Scalar-relativistic radial equations: limits and scaling for Ag 5s and Au 6s

1. The equations

Consider one electron in a fixed spherical potential V(r). We use Hartree atomic units, in which c = 1/α = 137.036. The energy E excludes the rest energy, and a prime means d/dr. With P and F equal to r times the large and small radial components, Dirac's equations read

P′ = −κP/r + 2McF,
F′ = κF/r + (V − E)P/c,
M = 1 + (E − V)/(2c²).

Here κ = −(l + 1) for j = l + 1/2 and κ = l for j = l − 1/2, so κ(κ + 1) = l(l + 1). Substituting F = Q + (κ + 1)P/(2Mcr) and using M′ = −V′/(2c²) gives

P′ = 2McQ + P/r,   (1)
Q′ = −Q/r + (U + W + V − E)P/c,   (2)

with U = l(l + 1)/(2Mr²) and W = −(κ + 1)V′/(4M²c²r).

Since L·S = −(κ + 1)/2, W is the spin-orbit potential ξL·S, with ξ = V′/(2M²c²r). The two j values have κ + 1 = −l and l + 1, with weights 2j + 1 = 2l + 2 and 2l, so at fixed E the weighted average of W is zero. Dropping W gives the Koelling-Harmon equations. For s states W = 0, so these are equivalent to Dirac's equations.

2. Dimensional analysis

Take a point nucleus, V = −Z/r, and set x = Zr, ε = E/Z², q = cQ/Z and λ = Z/c. The Koelling-Harmon equations become

dP/dx = 2Mq + P/x,
dq/dx = −q/x + [l(l + 1)/(2Mx²) − 1/x − ε]P,
M = 1 + λ²(ε + 1/x)/2.

Lengths therefore scale as 1/Z and energies as Z², with one coupling λ left over. Relativity enters through M, which departs from 1 at high energy or small radius.

3. Energy

For V = 0, eliminating Q gives P″ = [l(l + 1)/r² − k²]P, with k² = 2E + E²/c². Hence

k ≈ √(2E) [1 + E/(4c²)] for E ≪ 2c²,
k ≈ E/c + c for E ≫ 2c².

The crossover lies at 2c², or 1.02 × 10⁶ eV.

4. Radius

For the point nucleus and E > −2c²,

M = [1 + E/(2c²)](1 + r₀/r), with r₀ = Z/(2c² + E).

The mass factor thus crosses from a constant to a 1/r law at r₀. For l > 0, the dropped term compares with the centrifugal term as

W/U = −r₀/[κ(r + r₀)].

Far outside r₀ this is −(r₀/κr)(1 − r₀/r). Deep inside it is −(1/κ)(1 − r/r₀), whose limit is independent of Z.

Near the origin, 2Mc → λ/r. Inserting P, Q ∝ r^σ into (1) and (2) without W gives (σ − 1)(σ + 1) = l(l + 1) − λ², so the regular solution has

σ = √[l(l + 1) + 1 − λ²].

For p states σ → √3 as λ → 0, whereas setting M = 1 first gives l + 1 = 2. The limits r → 0 and c → ∞ do not commute. For s states we write σ = γ = √(1 − λ²), with λ < 1.

5. Coupling

Take l = 0 and set E = 0 in the core, which presumes |E| ≪ Z/r there. With D = r d/dr, (1) and (2) become

(D − 1)P = (2cr + λ)Q and (D + 1)Q = −λP.

Eliminating P leaves D²Q + (2Zr − γ²)Q = 0. Its regular solution is the Bessel function of order 2γ and argument y = √(8Zr), with limits

Q ∝ r^γ [1 − 2Zr/(2γ + 1)] for y ≪ 1,
Q ∝ y^(−1/2) cos[y − πγ − π/4 + (16γ² − 1)/(8y)] for y ≫ 1.

Relative to the nonrelativistic wave (γ = 1), the phase advances by πΔ − 2λ²/y, where Δ = 1 − γ. For small λ the second term is a fraction 4/(πy) of the first. The phase therefore builds up over distances of order 1/Z, beyond r₀ = λ²/(2Z). P, obtained from Q by differentiation, inherits the limiting advance πΔ.

The two ends of the coupling range give

Δ ≈ λ²/2 + λ⁴/8 for λ ≪ 1,
Δ ≈ 1 − √[2(1 − λ)] for λ → 1.

Because λ²/2 = Δ(1 − Δ/2), the Z² law underestimates Δ by the fraction Δ/2. This reaches one tenth at λ = 3/5, or Z = 82.2, just above gold.

6. Valence s levels

Let g be the fractional gain in binding energy over the limit c → ∞. For a one-electron ion with principal quantum number n, the Dirac-Coulomb spectrum is

E = c²{[1 + λ²/(n − Δ)²]^(−1/2) − 1},

which gives g ≈ λ²(n − 3/4)/n².

Model a neutral atom as a core, unscreened out to y ≫ 1, surrounded by a screening shell and a −1/r tail. Its levels obey the Rydberg formula E = −1/(2ν²), with ν = n − μ, where πμ is the phase advance over the hydrogen wave. Assume that μ is independent of energy and that the shell passes on the extra phase πΔ unchanged. Then ν = ν₀ − Δ, where ν₀ is the nonrelativistic value, and

g = (1 − Δ/ν₀)^(−2) − 1 ≈ λ²/ν₀ + (ν₀ + 3)λ⁴/(4ν₀²).

To isolate relativity, assume the same ν₀ = 1.5 for each atom, a binding energy of 6.05 eV. The wiring metal copper supplies a low-Z reference.

Quantity | Cu 4s | Ag 5s | Au 6s
Z | 29 | 47 | 79
λ | 0.212 | 0.343 | 0.576
Length 1/Z (pm) | 1.82 | 1.13 | 0.670
r₀ at E = 0 (pm) | 0.0409 | 0.0662 | 0.111
Δ | 0.0226 | 0.0607 | 0.183
One-electron ion, g (%) | 0.928 | 2.10 | 5.61
Model atom, λ²/ν₀ (%) | 2.99 | 7.84 | 22.2
Model atom, full g (%) | 3.09 | 8.61 | 29.7
Model binding energy (eV) | 6.23 | 6.57 | 7.84

In this model Au 6s lies 1.28 eV below Ag 5s. Its gain is 3.45 times that of silver, above the factor 2.83 from Z² scaling. Each model atom gains more than its one-electron ion, because the same Δ is subtracted from ν₀ instead of the larger n.

Compared with its Z² law λ²/ν₀, the model atom's full gain rises ever faster when both are plotted against Z at fixed ν₀ = 1.5. The two curves nearly coincide at copper, but at gold the Z² law gives 22.2% against the full 29.7%. The one-electron ion, drawn for n = 6, stays well below both and reaches only 5.61% at gold.

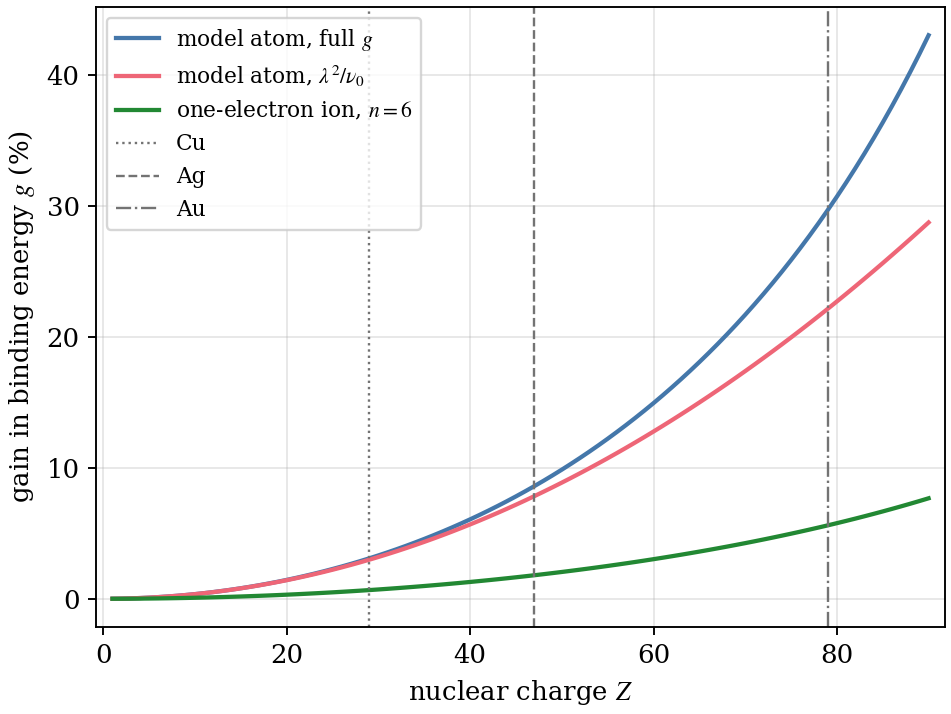

For the model's Au 6s level, |E|/(2c²) is 7.7 × 10⁻⁶, yet g is 29.7%. The size of the valence shift is thus set by the nuclear coupling Z/c, acting through the phase gained in the core.